FEEDTHROUGH LIMIT FOR A ZERO-PHASE RESONANCE

Statement

A resonator is described by a motional branch, Rm, Lm and Cm in series, with a feedthrough capacitance Cf connected across the whole branch. Define

ω0 = 2πf0 = 1/√(Lm Cm), Q = ω0 Lm/Rm, β = 2πf0 Cf Rm.

The admittance of this circuit has zero phase at some positive, finite frequency if and only if

β ≤ Q/(2Q + 1).

The right-hand side is below 1/2 for every finite Q and tends to 1/2 as Q → ∞. Hence β < 1/2 is necessary at any finite Q, and the high-Q limit of the largest permitted feedthrough capacitance is

Cf,max = 1/(4πf0 Rm).

Premises and conventions

The four elements are linear, positive and independent of frequency. One mechanical mode is included. Phasors vary as exp(jωt) with ω = 2πf > 0. The admittance is Y = I/V, where I is the total current through both branches, and its phase is φ = arg Y. The frequency f0 is the series resonance of the motional branch alone.

Three dimensionless variables are used:

x = f/f0, u = x² − 1, ξ = X/Rm,

where X = ωLm − 1/(ωCm) is the motional reactance. Since ω0 Lm = 1/(ω0 Cm) = Q Rm,

ξ = Q(x − 1/x) = Qu/x.

PROBLEM 1. The admittance circle

Show that the motional admittance Ym = Gm + jBm lies on a circle of radius 1/(2Rm), and that every zero-phase frequency f satisfies

f > f0 and 2πf Cf Rm ≤ 1/2.

Deduce that β < 1/2 is necessary.

Solution

Rationalising the motional admittance gives

Ym = 1/(Rm + jX) = (Rm − jX)/(Rm² + X²).

Its squared magnitude is

Gm² + Bm² = 1/(Rm² + X²) = Gm/Rm.

Completing the square in Gm gives

(Gm − 1/(2Rm))² + Bm² = 1/(4Rm²).

This is a circle with centre 1/(2Rm) on the conductance axis and radius 1/(2Rm). The most negative susceptance is therefore −1/(2Rm). It occurs at Gm = 1/(2Rm), which means X² = Rm², and the negative sign of Bm selects X = Rm.

The feedthrough adds jωCf:

Y = Gm + j(Bm + ωCf).

Because Gm = Rm/(Rm² + X²) is positive, the phase vanishes exactly when the imaginary part vanishes, that is, when Bm = −ωCf. This requires a negative Bm, hence X > 0. The reactance X increases with ω and is zero at ω0, so f > f0.

The circle also gives −Bm ≤ 1/(2Rm). Thus ωCf ≤ 1/(2Rm), or 2πf Cf Rm ≤ 1/2. Since f0 < f, it follows that

β = 2πf0 Cf Rm < 2πf Cf Rm ≤ 1/2.

Geometrically, the feedthrough lifts each point of the circle by ωCf. A point can reach the conductance axis only if its lift does not exceed the radius.

PROBLEM 2. The limit at finite Q

Show that zero-phase frequencies exist if and only if β ≤ Q/(2Q + 1), and that they are f∓ = f0 √(1 + u∓), with

u∓ = [Q − β ∓ √D]/(2βQ²), D = (Q − β)² − 4β²Q².

Solution

The condition from Problem 1 is X/(Rm² + X²) = ωCf. Multiplication by Rm turns it into

ξ/(1 + ξ²) = βx.

With ξ = Qu/x the left-hand side becomes Qux/(x² + Q²u²). Dividing by x and using x² = 1 + u gives

Qu = β(1 + u + Q²u²),

or

βQ²u² − (Q − β)u + β = 0.

The quadratic formula gives u∓. It remains to find when these roots belong to positive frequencies.

A positive frequency has 1 + u = x² > 0, so the right-hand side of Qu = β(1 + u + Q²u²) is positive and u must be positive. The two roots have product 1/Q² and sum (Q − β)/(βQ²). Real positive roots therefore require β < Q and D ≥ 0. Factorisation gives

D = (Q − β − 2βQ)(Q − β + 2βQ).

For β < Q the second factor is positive. Hence D ≥ 0 is equivalent to Q − β ≥ 2βQ, which is

β ≤ Q/(2Q + 1).

Conversely, this inequality implies β < Q, because Q/(2Q + 1) < Q. Both roots are then real and positive, which proves sufficiency.

At equality D = 0. The roots coincide, and their product 1/Q² fixes u = 1/Q. The single zero-phase frequency is then f0 √(1 + 1/Q).

The distance of the limit from its high-Q value follows from

Q/(2Q + 1) = 1/2 − 1/[2(2Q + 1)].

In terms of reactance, the criterion reads

1/(2πf0 Cf) ≥ (2 + 1/Q) Rm.

At high Q the feedthrough reactance at f0 must be at least twice the motional resistance.

PROBLEM 3. Positions at high Q

For fixed β < 1/2, show that the scaled offsets 2Q(f∓ − f0)/f0 tend, as Q → ∞, to

s∓ = [1 ∓ √(1 − 4β²)]/(2β),

and that s₋s₊ = 1.

Solution

Put s = Qu in the quadratic of Problem 2:

βs² − (1 − β/Q)s + β = 0.

As Q → ∞ at fixed β, its coefficients tend to those of

βs² − s + β = 0.

The roots of this equation are s∓, and the ratio of its last to its first coefficient gives their product, 1.

The scaled frequency offset is

2Q(f − f0)/f0 = 2Q[√(1 + s/Q) − 1] = 2s/[√(1 + s/Q) + 1].

The last expression tends to s, which proves the result. To leading order in 1/Q the offsets are f∓ − f0 = f0 s∓/(2Q). As β approaches 1/2 from below, both scaled offsets approach 1 and the two frequencies merge.

PROBLEM 4. Gain of a zero-phase loop

Let the resonator current enter an amplifier of zero input impedance. The amplifier returns the voltage rI to the resonator, with zero output impedance and a real transresistance r > 0. Show that steady sinusoidal oscillation at f∓ requires r = 1/G∓, where

Rm G∓ = [Q + β ± √D]/(2Q).

The upper sign belongs to f₋.

Solution

The loop equations are I = YV and V = rI. A nonzero V requires rY = 1. Since r is real and positive, Y must be real and positive. Oscillation therefore requires a zero-phase frequency and r = 1/G, where G is the conductance there.

The conductance obeys Rm G = 1/(1 + ξ²). The zero-phase condition ξ/(1 + ξ²) = βx, together with ξ = Qu/x, turns this into

Rm G = βx/ξ = β(1 + u)/(Qu) = (β/Q)(1/u + 1).

The root product gives 1/u₋ = Q²u₊. At f₋,

Rm G₋ = βQu₊ + β/Q = [Q − β + √D]/(2Q) + β/Q = [Q + β + √D]/(2Q).

Exchanging the roots changes the sign of √D and gives G₊.

For D > 0, G₋ exceeds G₊, so oscillation at f₋ requires the smaller transresistance. At the feedthrough limit the two conductances are equal, and β/Q = 1/(2Q + 1) gives

Rm G = (Q + 1)/(2Q + 1).

This tends to 1/2 at high Q, so the required transresistance tends to 2Rm. Beyond the limit no value of r satisfies rY = 1.

PROBLEM 5. Frequency error from a changing feedthrough

A strain or displacement readout uses f₋ as its measure of f0. For D > 0, show that a small change of Cf, with the motional elements fixed, shifts the reading according to

(1/f₋) df₋/dCf = Qu₋/[2(1 + u₋) Cf √D],

and that this sensitivity grows without bound as the feedthrough limit is approached from below.

Solution

Differentiate Qu = β(1 + u + Q²u²) with respect to β at fixed Q:

Q du/dβ = (1 + u + Q²u²) + β(1 + 2Q²u) du/dβ.

Collecting the derivative gives

(Q − β − 2βQ²u) du/dβ = 1 + u + Q²u² = Qu/β.

At the lower root the bracket on the left equals √D, by the formula for u₋. Therefore

du₋/dβ = Qu₋/(β√D).

Because β is proportional to Cf, dβ/dCf = β/Cf. Because f₋ = f0 √(1 + u₋),

(1/f₋) df₋/dCf = [1/(2(1 + u₋))] (du₋/dβ)(β/Cf),

which is the stated formula.

At the limit, u₋ tends to 1/Q and Cf tends to a positive value, while √D tends to zero. The sensitivity therefore diverges. Its positive sign means that an increase of Cf appears as an increase of the resonance frequency.

PROBLEM 6. Phase remaining beyond the limit

For 1/2 < β ≤ Q, show that the phase at every frequency satisfies

tan φ ≥ β − 1/(4β) > 0,

and that the first bound is approached as Q → ∞ at fixed β.

Solution

Dividing the imaginary part of Y by its real part gives

tan φ = βx(1 + ξ²) − ξ.

First take x ≥ 1. For a fixed x, completing the square in ξ gives

tan φ = βx[ξ − 1/(2βx)]² + βx − 1/(4βx) ≥ βx − 1/(4βx).

The last expression increases with x, so it is at least β − 1/(4β).

Now take x < 1, where ξ is negative. Its magnitude obeys

|ξ| = Q(1 − x²)/x ≥ Q(1 − x) ≥ β(1 − x).

Consequently

tan φ = βx(1 + ξ²) + |ξ| ≥ βx + β(1 − x) = β,

which exceeds β − 1/(4β). The bound thus holds at all frequencies. It is positive because β > 1/2 implies 4β² > 1.

To approach it, choose Qu = 1/(2β). As Q → ∞, x tends to 1 and ξ tends to 1/(2β), so

tan φ → β + 1/(4β) − 1/(2β) = β − 1/(4β).

PROBLEM 7. A contour-mode resonator

An aluminium nitride contour-mode resonator has f0 = 1 GHz and Rm = 100 Ω. Represent it by the circuit above with an assumed quality factor Q = 2000. Find the largest feedthrough capacitance that permits a zero-phase frequency. Then examine Cf = 0.4 pF, 0.7 pF and 1.0 pF.

Result

The high-Q limit is Cf,max = 0.7958 pF. The first two capacitances permit zero phase, and the third does not.

Solution

The high-Q formula uses the given frequency and resistance:

Cf,max = 1/(4πf0 Rm) = 0.7958 pF.

The finite-Q criterion of Problem 2 gives, for the assumed Q,

Cf,max = [Q/(2Q + 1)]/(2πf0 Rm) = 0.79558 pF.

This is lower than the high-Q value by 0.0250 percent. The total capacitance across the motional branch has to stay within this budget, whether it comes from the transducer electrodes or from the wiring.

Case A: Cf = 0.4 pF

The feedthrough parameter is β = 0.251, which is below the limit. The formulas of Problems 2, 4 and 5 give:

- Lower zero-phase frequency: f₋ − f0 = 67.4 kHz, with 1/G₋ = 107 Ω.
- Upper zero-phase frequency: f₊ − f0 = 927 kHz, with 1/G₊ = 1470 Ω.
- Sensitivity of the lower frequency: df₋/dCf = 195 kHz/pF.

Case B: Cf = 0.7 pF

Here β = 0.440, again below the limit. The results are:

- Lower zero-phase frequency: f₋ − f0 = 149 kHz, with 1/G₋ = 136 Ω.
- Upper zero-phase frequency: f₊ − f0 = 419 kHz, with 1/G₊ = 381 Ω.
- Sensitivity of the lower frequency: df₋/dCf = 448 kHz/pF.

Compared with case A, the two frequencies lie closer together, the loop at f₋ needs a larger transresistance, and the reading is more sensitive to a change of Cf.

Case C: Cf = 1.0 pF

Here β = 0.628, above the limit, so no zero-phase frequency exists. Problem 6 gives the lower bound

φ ≥ arctan[β − 1/(4β)] = 13.0°.

The loop of Problem 4 cannot oscillate at any real positive transresistance. With f0, Rm and Q unchanged, Cf must be reduced by at least 0.204 pF to restore a zero-phase frequency.

The dip in the phase curve becomes shallower as Cf increases. It crosses zero twice at 0.4 pF and at 0.7 pF, but stays above zero at 1.0 pF. The curves show φ against f − f0 for these three capacitances, with f0 = 1 GHz, Rm = 100 Ω and the assumed Q = 2000 held fixed.

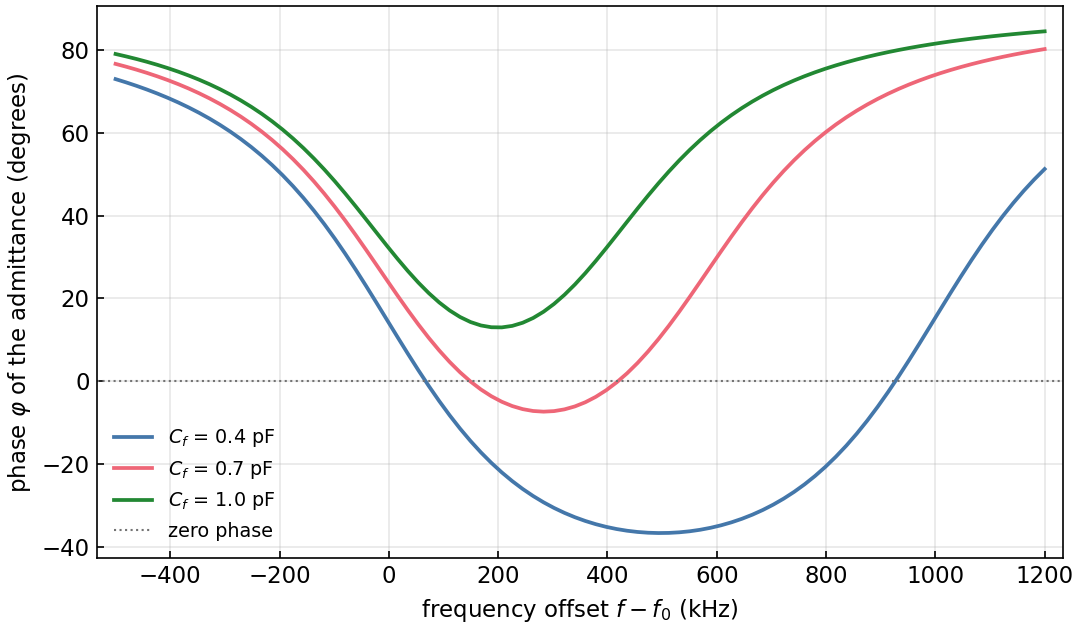

The offsets, transresistances and sensitivities in cases A and B are results of the model with the assumed Q.